# Effective oxide thinning and the extrinsic failure fraction

**Result.** For an oxide of thickness $X$ under constant oxide voltage $V$, the extrinsic failure fraction at time $t$ is

$$F=1-\exp[-A\,D(\Delta X_c)],\qquad \Delta X_c=X-\frac{V}{G}\ln\frac{t}{\tau_0}.$$

Here $A$ is the capacitor area and $D(x)$ is the number per area of defects with equivalent thinning at least $x$. Test area, voltage and time enter through $A$ and $\Delta X_c$ alone. A test therefore predicts another condition if it has probed the thinning which that condition requires.

## 1. Premises and conventions

$V>0$ is the magnitude of the voltage across the oxide itself, held constant from $t=0$. Logarithms are natural.

**P1. Lifetime law.** A uniform oxide of thickness $X$ breaks down at

$$t_{\rm int}(V)=\tau_0\exp\!\left(\frac{GX}{V}\right).\tag{1}$$

$G$ has the unit of a field and $\tau_0$ that of a time. Both are positive constants, the same in every condition compared. With the field $E=V/X$ the exponent is $G/E$.

**P2. Equivalent thinning.** A defect is a spot that breaks down like a uniform oxide of thickness $X-\Delta X$, with $0<\Delta X\le X$. The number $\Delta X$ belongs to the defect and depends on neither $V$ nor $t$. It need not be a geometrical loss of thickness. At $\Delta X=X$ the lifetime is set to $\tau_0$, the limit of the law at zero effective thickness.

**P3. Weakest link.** Spots do not influence one another. A capacitor fails when its first spot breaks down. Defects are points, so the defect-free remainder has thickness $X$ and fails at $t_{\rm int}$.

**P4. Poisson defects.** The number of defects in area $A$ is Poisson distributed with mean $AD_0$. Their thinnings are independent draws from one distribution, independent of the number of defects.

**P5. One population.** The capacitors compared have the same $X$ and the same $D(x)$.

By definition $D(x)$ does not increase with $x$, and it tends to $D_0$ as $x\to0^+$. A randomly chosen defect has thinning at least $x$ with probability $D(x)/D_0$.

## 2. From a defect to a critical thinning

Put $X-\Delta X$ for $X$ in (1). A defect fails at

$$t_{\rm d}(\Delta X,V)=\tau_0\exp\!\left[\frac{G(X-\Delta X)}{V}\right].\tag{2}$$

Its derivative is

$$\frac{\partial t_{\rm d}}{\partial\Delta X}=-\frac{G}{V}\,t_{\rm d}<0.$$

More thinning thus means earlier failure. To find which defects have failed by time $t$, take the logarithm of $t_{\rm d}\le t$:

$$\frac{G(X-\Delta X)}{V}\le\ln\frac{t}{\tau_0}.$$

Multiply by $V/G>0$ and rearrange:

$$\Delta X\ \ge\ \Delta X_c(t,V)\equiv X-\frac{V}{G}\ln\frac{t}{\tau_0}.\tag{3}$$

The critical thinning $\Delta X_c$ belongs to the stress condition, whereas $\Delta X$ belongs to a defect. The two are equal at the moment when that defect fails.

The end points follow from (3):

- at $t=\tau_0$, $\Delta X_c=X$;
- at $t=t_{\rm int}$, $\Delta X_c=0$.

Between these times $\Delta X_c$ falls linearly with $\ln t$, with slope $-V/G$.

## 3. From defects to a capacitor

Let $\tau_0\le t<t_{\rm int}$. The defect-free remainder is still intact. By P3 the capacitor survives if and only if none of its defects has $\Delta X\ge\Delta X_c$.

Write $m=AD_0$ for the mean number of defects, and

$$q=1-\frac{D(\Delta X_c)}{D_0}$$

for the probability that one defect is still intact. If there are $n$ defects, their independence gives a survival probability $q^n$. Average over the Poisson number:

$$1-F=\sum_{n=0}^{\infty}e^{-m}\frac{m^n}{n!}\,q^n=e^{-m}e^{mq}=e^{-m(1-q)}.\tag{4}$$

The sum is the exponential series. Since $m(1-q)=A\,D(\Delta X_c)$,

$$F(t,V,A)=1-\exp[-A\,D(\Delta X_c(t,V))],\qquad \tau_0\le t<t_{\rm int}.\tag{5}$$

Outside this interval the premises give $F=0$ for $t<\tau_0$ and $F=1$ for $t\ge t_{\rm int}$.

As $t$ approaches $t_{\rm int}$ from below, $F$ tends to $1-e^{-AD_0}$. This is the fraction of capacitors that contain at least one defect. The remaining fraction $e^{-AD_0}$ fails at $t_{\rm int}$, which is the intrinsic part.

**Linear form.** Define

$$u\equiv-\ln(1-F)=A\,D(\Delta X_c).\tag{6}$$

A fraction $F$ measured on area $A$ thus gives the defect density directly, $D(\Delta X_c)=u/A$.

For the relation between $u$ and $F$ write $F=\int_0^u e^{-s}\,ds$. For $s\ge0$ one has $1-s\le e^{-s}\le1$. Integration gives

$$u-\frac{u^2}{2}\le F\le u.\tag{7}$$

Replacing $F$ by $AD$ therefore overestimates the fraction by at most $u^2/2$.

## 4. Mapping one condition onto another

Let condition 1 be a test $(A_1,V_1,t_1)$ and condition 2 a use condition $(A_2,V_2,t_2)$.

**Time and voltage.** Both conditions probe the same defects if their critical thinnings agree. By (3) this requires

$$V_1\ln\frac{t_1}{\tau_0}=V_2\ln\frac{t_2}{\tau_0},
\qquad\text{so}\qquad
t_1=\tau_0\left(\frac{t_2}{\tau_0}\right)^{V_2/V_1}.\tag{8}$$

$X$ and $G$ have cancelled. The equivalent test time needs $\tau_0$ and the two voltages.

**Area.** At equal critical thinning $D$ has one value, so (6) gives $u_2/u_1=A_2/A_1$. In terms of the fractions,

$$1-F_2=(1-F_1)^{A_2/A_1}.\tag{9}$$

Equations (8) and (9) hold for any $D(x)$ that satisfies the premises.

**Reach of a test.** A test at $V_1$ read continuously from $\tau_0$ to $T_1<t_{\rm int}(V_1)$ determines $D(x)$ for

$$\Delta X_c(T_1,V_1)\le x\le X.$$

It covers the use condition if $\Delta X_c(t_2,V_2)$ lies in this interval. For $t_2\ge\tau_0$ this means

$$V_2\ln\frac{t_2}{\tau_0}\le V_1\ln\frac{T_1}{\tau_0}.\tag{10}$$

If (10) is violated and $t_2<t_{\rm int}(V_2)$, the test alone does not fix $F_2$. Two densities that agree on the probed interval and differ below it give the same test result and can give different $F_2$. A single reading gives $D$ at a single thinning. An assumed form of $D(x)$ can supply the missing values, and the prediction then rests on that form.

## 5. Exponential defect density

Now add a premise about the form of $D$:

$$D(x)=D_0e^{-x/\lambda},\qquad 0<x\le X,\tag{11}$$

with a decay length $\lambda>0$. The density per unit thinning is $-dD/dx=(D_0/\lambda)e^{-x/\lambda}$ for $x<X$. Its integral from $x$ to $X$ is $D_0(e^{-x/\lambda}-e^{-X/\lambda})$. The remaining density $D_0e^{-X/\lambda}$ is assigned to defects with $\Delta X=X$, which fail at $\tau_0$. This keeps every thinning within the oxide and makes (11) exact at the upper end.

**Time dependence.** Insert (3) into (11):

$$D(\Delta X_c)=D_0e^{-X/\lambda}\exp\!\left[\frac{V}{G\lambda}\ln\frac{t}{\tau_0}\right].$$

Hence

$$u=A D_0e^{-X/\lambda}\left(\frac{t}{\tau_0}\right)^{\beta},\qquad \beta=\frac{V}{G\lambda}.\tag{12}$$

For $\tau_0\le t<t_{\rm int}$ this is a Weibull law with shape parameter $\beta$: $\ln u$ is linear in $\ln t$ with slope $\beta$. The slope is proportional to the voltage. Tests at different voltages therefore give lines of different slope, although they sample one defect population.

**Voltage dependence.** At fixed time and area, the ratio of (12) at two voltages is

$$\frac{u(V_2)}{u(V_1)}=\left(\frac{t}{\tau_0}\right)^{(V_2-V_1)/(G\lambda)}.\tag{13}$$

For $t>\tau_0$, $u$ grows exponentially with voltage.

**Time to a given fraction.** Solve $u=AD_0e^{-\Delta X_c/\lambda}$ for the critical thinning, $\Delta X_c=\lambda\ln(AD_0/u)$, and insert it into (2):

$$t_F=\tau_0\exp\!\left\{\frac{G}{V}\left[X-\lambda\ln\frac{AD_0}{u}\right]\right\},\qquad u=-\ln(1-F).\tag{14}$$

This holds for $AD_0e^{-X/\lambda}\le u<AD_0$, so that the time lies in the extrinsic interval. At fixed $F$ and $V$ it gives $t_F\propto A^{-1/\beta}$ as long as both areas satisfy the condition.

**Failure rate.** The rate per surviving capacitor is $h=-d\ln(1-F)/dt=du/dt$. From (12), for $\tau_0<t<t_{\rm int}$,

$$h(t)=\frac{\beta u(t)}{t}\ \propto\ t^{\beta-1}.\tag{15}$$

It falls with time for $\beta<1$, that is for $V<G\lambda$. The defects with large thinning are then used up first, and the density of defects next in line grows too slowly to offset the factor $1/t$.

## 6. Finding $\lambda$ and $D_0$ from two readings

Read one test at $V_1$ on area $A_1$ at times $t_a<t_b$. Let the fractions be $F_a<F_b$, with $u_a$ and $u_b$ from (6). By (12),

$$\frac{u_b}{u_a}=\left(\frac{t_b}{t_a}\right)^{V_1/(G\lambda)}.$$

Take the logarithm and solve for $\lambda$:

$$\lambda=\frac{V_1}{G}\,\frac{\ln(t_b/t_a)}{\ln(u_b/u_a)}.\tag{16}$$

The prefactor follows from the first reading, with $x_a=\Delta X_c(t_a,V_1)$:

$$D_0=\frac{u_a}{A_1}\,e^{x_a/\lambda}.\tag{17}$$

The readings are treated here as the probabilities $F_a$ and $F_b$; sampling scatter is left out.

For a use condition with critical thinning $x_2$, (11) and (17) combine to

$$F_2=1-\exp\!\left[-\frac{A_2}{A_1}\,u_a\,e^{(x_a-x_2)/\lambda}\right].\tag{18}$$

If $x_2$ lies between the two probed thinnings, (18) interpolates $\ln D$ linearly. Otherwise it extrapolates with the exponential form.

## 7. Numerical illustration: a DRAM oxide

Take a model DRAM capacitor oxide with $X=$ 11 nm and an exponential $D(x)$. The lifetime parameters are assumed: $G=$ 35 V/nm and $\tau_0=$ 10⁻¹¹ s. The test readings are made up for the exercise.

| Quantity | Test | Use |
|---|---|---|
| Oxide voltage (V) | 8 | 5 |
| Total oxide area (cm²) | 0.1 | 0.5 |
| Time (s) | 10 and 1000 | 3.15 × 10⁸ |
| Failure fraction | 0.001 and 0.004 | to be found |

The use area is the total capacitor area of one chip, and one failed spot counts as a failed chip.

**Step 1: critical thinnings.** Equation (3) gives 4.68 nm at the first test reading and 3.63 nm at the second. The use condition gives $x_2=$ 4.59 nm. It lies between the two test values, so the prediction is an interpolation.

**Step 2: defect density.** Equation (6) gives densities of 0.0100 cm⁻² and 0.0401 cm⁻² at the two test thinnings. From (16) and (17),

- $\lambda=$ 0.758 nm;
- $D_0=$ 4.81 cm⁻².

**Step 3: use condition.** At $x_2$ the density is $D=$ 0.0114 cm⁻². Multiplication by the chip's oxide area gives $u_2=$ 0.00569, and hence

$F_2=$ 0.568 %.

**Step 4: check by mapping.** By (8), the use condition corresponds to 15.4 s at the test voltage. At that time the fitted test line gives a fraction of 0.114 % on the test area. Scaling this to the chip area with (9) returns the same $F_2$.

The line for the test voltage is steeper than the line for the use voltage, and the two reach the same density $D(x_2)$ at 15.4 s and 3.15 × 10⁸ s, the first of these times lying between the two test readings. Plotted is $D(\Delta X_c)=u/A$ against time at 8 V and 5 V, with $X=$ 11 nm, $G=$ 35 V/nm, $\tau_0=$ 10⁻¹¹ s and the fitted $\lambda=$ 0.758 nm and $D_0=$ 4.81 cm⁻² held fixed.

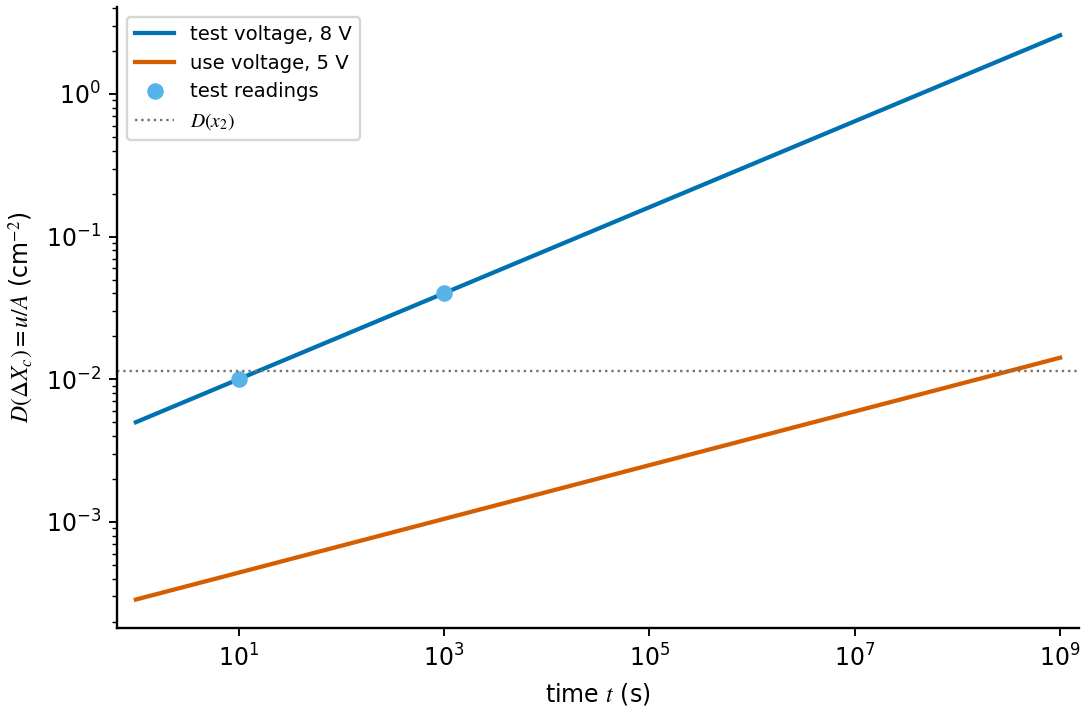

**Step 5: intrinsic limit and failure rate.** Equation (1) gives $t_{\rm int}=$ 2.76 × 10²² s at the use voltage. This exceeds the service time, so the predicted failures are extrinsic. The Weibull slope in use is $\beta=$ 0.188, which is below 1, so the model's failure rate falls throughout the service time after $\tau_0$.